\section*{Flexovoltage and converse bending of a two-dimensional layer}

Bending a layer with equivalent faces makes the faces inequivalent, so a dipole along the normal becomes possible. The eight problems below derive its form, the potential step it causes across a tube, and the curvature that a normal field causes in return. The last two apply the results to a model of buckled silicene.

\subsection*{Conventions}

\begin{itemize}
\item SI units are used, and $e>0$ is the elementary charge. The layer is neutral and surrounded by vacuum.
\item The unit normal is $\mathbf n$, and $z$ is the distance from the mid-surface along $\mathbf n$. A principal curvature $K_1$ or $K_2$ is positive if the layer is convex towards $\mathbf n$. A tube of mid-surface radius $R$ with outward normal has $K_1=1/R$ and $K_2=0$.
\item The normal dipole per area $P$ is defined by the potential step it causes without an outside field,
\begin{equation}
\phi_+-\phi_-=\frac{P}{\varepsilon_0},
\label{def}
\end{equation}
where $\phi_+$ is the potential on the side to which $\mathbf n$ points and $\phi_-$ that on the other side, both averaged along the layer.
\item Curvatures are small compared with the inverse layer thickness. Results hold to first order in the curvature and in the outside field.
\end{itemize}

\subsection*{Problem 1: What symmetry allows}

A flat layer is mapped onto itself by a rotation through one third of a turn about its normal, and by inversion through a point of its mid-plane. Find the most general linear relation between $P$ and the curvature tensor $K_{ab}$, where $a,b$ label the in-plane axes.

\textbf{Solution.} To first order,
\begin{equation}
P=P_0+\sum_{ab}M_{ab}K_{ab},\qquad M_{ab}=M_{ba}.
\end{equation}
Inversion turns the shape $z=h(x,y)$ into $z=-h(-x,-y)$. This reverses every $K_{ab}$, and it also reverses $P$. Hence $P(-K)=-P(K)$, which gives $P_0=0$ and leaves $M$ free.

Let $Q$ be the matrix of the threefold rotation. Symmetry demands $M=QMQ^{T}$, so $M$ equals its own average over the three rotations:
\begin{equation}
M=\frac13\left(M+QMQ^{T}+Q^2M(Q^{T})^2\right)=\frac{M_{11}+M_{22}}{2}\begin{pmatrix}1&0\\0&1\end{pmatrix}.
\end{equation}
With $\mu_{2D}=(M_{11}+M_{22})/2$ the relation becomes
\begin{equation}
P=\mu_{2D}\,(K_1+K_2).
\label{direct}
\end{equation}
A dipole per area divided by a curvature is a charge, so $\mu_{2D}$ is measured in coulombs. The ratio $\mu_{2D}/\varepsilon_0$, a voltage times a length, is the flexovoltage coefficient.

\subsection*{Problem 2: The potential step across a neutral tube}

The charge density of a tube, averaged over the angle and along the axis, is $\rho(r)$. It vanishes outside an annulus around $r=R$, and the tube is neutral. Express $\phi_+-\phi_-$ by an integral over $\rho$.

\textbf{Solution.} Define $q(r)=\int_0^r\rho(r')\,r'\,dr'$. Gauss's law gives the radial field $q(r)/(\varepsilon_0 r)$. Neutrality makes $q$ vanish on both sides of the annulus, so the averaged potential is constant in the inner and in the outer region. The step is
\begin{equation}
\phi_+-\phi_-=-\frac1{\varepsilon_0}\int\frac{q(r)}{r}\,dr .
\end{equation}
Integration by parts, with $dq/dr=\rho r$ and vanishing boundary terms, yields
\begin{equation}
\phi_+-\phi_-=\frac1{\varepsilon_0}\int\rho(r)\,r\,\ln\frac rR\,dr .
\label{log}
\end{equation}
The weight of a charge in the step is thus the logarithm of its radius.

\subsection*{Problem 3: The coefficient from the charge density}

Write the density of the tube as $\rho(R+z)=\rho_0(z)+\rho_1(z)/R$ to first order in $1/R$. Here $\rho_0$ is the density of the flat layer, averaged in the plane. Find $\mu_{2D}$ in terms of $\rho_0$ and $\rho_1$.

\textbf{Solution.} Inversion makes $\rho_0$ even in $z$, so $\int\rho_0 z\,dz=0$. The weight in \eqref{log} expands as
\begin{equation}
(R+z)\ln\left(1+\frac zR\right)=z+\frac{z^2}{2R}+\dots
\end{equation}
Inserting both expansions and keeping the terms of order $1/R$ gives
\begin{equation}
\phi_+-\phi_-=\frac{\mu_{2D}}{\varepsilon_0R},\qquad
\mu_{2D}=\int\rho_1 z\,dz+\frac12\int\rho_0z^2\,dz .
\label{mu}
\end{equation}
This agrees with \eqref{def} and \eqref{direct} for $K_1=1/R$, $K_2=0$. The first term is the dipole of the charge that bending rearranges. The second comes from the geometry of the cylinder acting on the charge of the flat layer, and it is of the same order in $1/R$.

\subsection*{Problem 4: Rigid spherical neutral atoms}

Suppose that the density is a sum of neutral, spherically symmetric atomic clouds which bending moves but does not deform. No cloud reaches the tube axis. Show that $\mu_{2D}=0$, and show how the two terms of \eqref{mu} achieve this for atoms centred on the mid-surface.

\textbf{Solution.} Away from the axis, $\ln r$ solves Laplace's equation, because $r\,d(\ln r)/dr=1$ is constant. By the mean-value theorem, the average of $\ln r$ over a spherical shell equals its value at the shell's centre. All charge of one atom therefore enters \eqref{log} with the same weight, and its total charge is zero. Each atom contributes nothing, so
\begin{equation}
\phi_+-\phi_-=0,\qquad \mu_{2D}=0 .
\end{equation}
The argument holds for an atom at any radius, so it covers a buckled layer as well as a planar one. It covers clouds that do not overlap, and also overlapping clouds as long as their densities simply add.

For the second part, let $g$ be the charge density of one atom, $N$ the number of atoms per mid-surface area, and $x$ and $y$ the radial and tangential distances from the atom's centre. Define
\begin{equation}
S=N\int g\,x^2\,d^3s=\int\rho_0z^2\,dz .
\end{equation}
A charge near the atom has $z=x+y^2/(2R)$ to first order in $1/R$. The first radial moment per mid-surface area is therefore
\begin{equation}
\int\rho\,z\left(1+\frac zR\right)dz=N\int g\left(x+\frac{y^2}{2R}\right)d^3s=\frac{S}{2R},
\end{equation}
since a sphere has equal second moments along $x$ and $y$. The left side equals $\left(\int\rho_1z\,dz+S\right)/R$ to this order. Hence $\int\rho_1z\,dz=-S/2$, which cancels the geometric term $+S/2$ in \eqref{mu}. The radial moment $S/(2R)$ differs from zero whenever $S$ does, although the potential step vanishes. This is why $P$ is defined here by the step.

\subsection*{Problem 5: Energy of a bent layer in a normal field}

A line charge on the axis of the tube produces a radial outside field whose value at $r=R$ is $E$, positive outwards. Find the part of the energy per mid-surface area that is linear in $E$.

\textbf{Solution.} The outside field is $ER/r$, with the potential
\begin{equation}
\phi_{\rm ext}(r)=-ER\ln\frac rR .
\end{equation}
To first order in $E$, the energy changes by the interaction of $\phi_{\rm ext}$ with the charge density that is present without the field. Per length of tube this is $2\pi\int\rho\,\phi_{\rm ext}\,r\,dr$. Division by the mid-surface area per length, $2\pi R$, gives
\begin{equation}
u_E=-E\int\rho\,r\ln\frac rR\,dr=-\varepsilon_0E\,(\phi_+-\phi_-)=-\frac{\mu_{2D}E}{R}.
\end{equation}
The coefficient of the potential step is thus also the coefficient of the coupling to the field. By the symmetry argument of Problem 1, the linear coupling to a general curvature contains the sum of the curvatures:
\begin{equation}
u_E=-\mu_{2D}E\,(K_1+K_2).
\label{couple}
\end{equation}

\subsection*{Problem 6: Curvature caused by a field}

A strip of the layer is flat without a field. Its elastic energy per area is that of an isotropic plate,
\begin{equation}
u_B=\frac B2\left(K_1^2+K_2^2+2\nu K_1K_2\right),\qquad B>0,\quad |\nu|<1,
\end{equation}
where $B$ is the bending stiffness and $\nu$ the Poisson ratio for bending. Fixed outside charges apply a uniform field $E$ along $\mathbf n$. The slopes are small, the coupling is \eqref{couple} with no extra term from the edges, and no outside moment acts about the long axis. Find the curvature when the strip is held straight along its length. Compare it with the curvature when both directions are free and in-plane stretching costs no energy.

\textbf{Solution.} A strip held straight has $K_2=0$, so
\begin{equation}
u=\frac B2K_1^2-\mu_{2D}EK_1 .
\end{equation}
Setting $du/dK_1=0$ gives the cylindrical curvature
\begin{equation}
K_1=\frac{\mu_{2D}E}{B}.
\label{converse}
\end{equation}
It is a minimum because $B>0$. For $\mu_{2D}>0$ the strip becomes convex towards the side to which the field points.

With both directions free, the two conditions are
\begin{equation}
B(K_1+\nu K_2)=\mu_{2D}E,\qquad B(K_2+\nu K_1)=\mu_{2D}E .
\end{equation}
Their solution is $K_1=K_2=\mu_{2D}E/[B(1+\nu)]$, a spherical cap. Equation \eqref{converse} therefore belongs to the strip that is held straight. There the support supplies the moment that keeps $K_2$ at zero.

Elimination of $\mu_{2D}$ between \eqref{mu} and \eqref{converse} links the two effects. If a tube of radius $R$ has the step $\Delta\phi=\phi_+-\phi_-$, a strip of the same layer obeys
\begin{equation}
K_1=\frac{\varepsilon_0R\,\Delta\phi}{B}\,E .
\label{link}
\end{equation}

\subsection*{Problem 7: A model of buckled silicene}

Buckled silicene is a honeycomb of silicon atoms whose two sublattices lie at $z=+d/2$ and $z=-d/2$. Inversion through the midpoint of a bond exchanges the sublattices, and a threefold axis passes through each atom, so Problem 1 applies.

In the model, the atoms of the flat layer are neutral spherical clouds. Bending adds two responses to them:
\begin{itemize}
\item each upper atom gains the charge $e\ell\,(K_1+K_2)$, and each lower atom loses the same amount;
\item every atom gains the dipole $e s\,(K_1+K_2)$ along $\mathbf n$.
\end{itemize}
The length $\ell$ and the area $s$ describe the complete response, with electrons and atomic positions relaxed. Find $\mu_{2D}$ for the lattice constant $a$.

\textbf{Solution.} The responses respect inversion, which exchanges the sublattices and reverses both the curvatures and the dipoles. By Problem 4 the neutral spherical clouds contribute nothing, whatever the value of $d$.

Roll the layer into a tube. The upper sublattice lies at $R+d/2$ and the lower one at $R-d/2$. The cell area is $A=\sqrt3\,a^2/2$, so there are $2\pi R/A$ cells per length. In \eqref{log} a charge has the weight $\ln r$, and a radial dipole has the weight $d(\ln r)/dr=1/r$. With $K_1+K_2=1/R$ the step is
\begin{equation}
\Delta\phi=\frac{e}{\varepsilon_0A}\left[\ell\ln\frac{R+d/2}{R-d/2}+s\left(\frac1{R+d/2}+\frac1{R-d/2}\right)\right].
\label{full}
\end{equation}
To first order in $1/R$ the bracket is $(\ell d+2s)/R$. Comparison with \eqref{mu} gives
\begin{equation}
\mu_{2D}=\frac{e\,(\ell d+2s)}{A}=\frac{2e\,(\ell d+2s)}{\sqrt3\,a^2}.
\label{silicene}
\end{equation}
Buckling enters through the product $\ell d$: charge moved between the sublattices produces a normal dipole because the sublattices differ in height. For $d=0$ the atomic dipoles alone remain.

\subsection*{Problem 8: Numbers for a tube and a strip}

The model parameters are all assumed: $a=$ 0.4~nm, $d=$ 0.05~nm, $\ell=$ 0.02~nm, $s=$ 0.0005~nm$^2$ and $B=$ 0.5~eV. Find the potential step of a tube with $R=$ 2~nm. Then find the bending of a strip of width $w=$ 10~nm, held straight along its length, in a field $E=$ 1~V/nm.

\textbf{Solution.} The cell area is $A=$ 0.139~nm$^2$. Equation \eqref{silicene} gives $\mu_{2D}/e=$ 0.0144, and the flexovoltage coefficient is $\mu_{2D}/\varepsilon_0=$ 0.261~V\,nm.

For the tube,
\begin{equation}
\Delta\phi=\frac{\mu_{2D}}{\varepsilon_0R},
\end{equation}
which amounts to 0.131~V, with the outer side at the higher potential. Each outer atom carries the extra charge $e\ell/R$, or 0.0100 elementary charges. The step from \eqref{full}, which keeps the finite radii of the two sublattices, is larger by the fraction 1.0 × 10⁻⁴.

The tube radius $R$ is varied in the plot of the first-order step $\Delta\phi$ for three buckling heights $d$, with $a=$ 0.4~nm, $\ell=$ 0.02~nm and $s=$ 0.0005~nm$^2$ held fixed. The step falls as $1/R$ and grows with $d$ at every radius. The curve for $d=0$ is the part that the atomic dipoles supply alone.

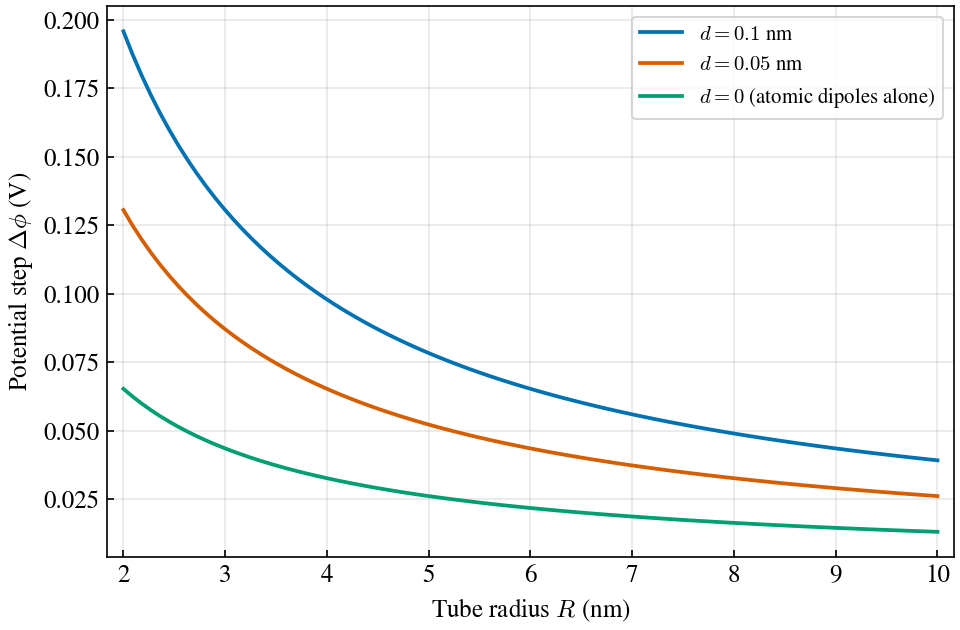

For the strip, \eqref{converse} gives $K_1=$ 0.0289~nm$^{-1}$, a radius of curvature of 34.6~nm. The same curvature follows from \eqref{link} and the step of the tube. The edges are tilted by $K_1w/2=$ 0.144~rad, and the centre stands above the edges by
\begin{equation}
\frac{1-\cos(K_1w/2)}{K_1},
\end{equation}
which is 0.360~nm. At the edges the component of the field along the local normal is $E\cos(K_1w/2)$, or 0.990 of its value at the centre. This is the size of the variation that the small-slope premise of Problem 6 leaves out.

Reversing the field reverses $K_1$, and the strip then bends by the same amount towards the other side. These values belong to the model with its assumed parameters. Equations \eqref{direct}, \eqref{mu} and \eqref{converse} hold for any layer that meets the premises of Problems 1 to 6.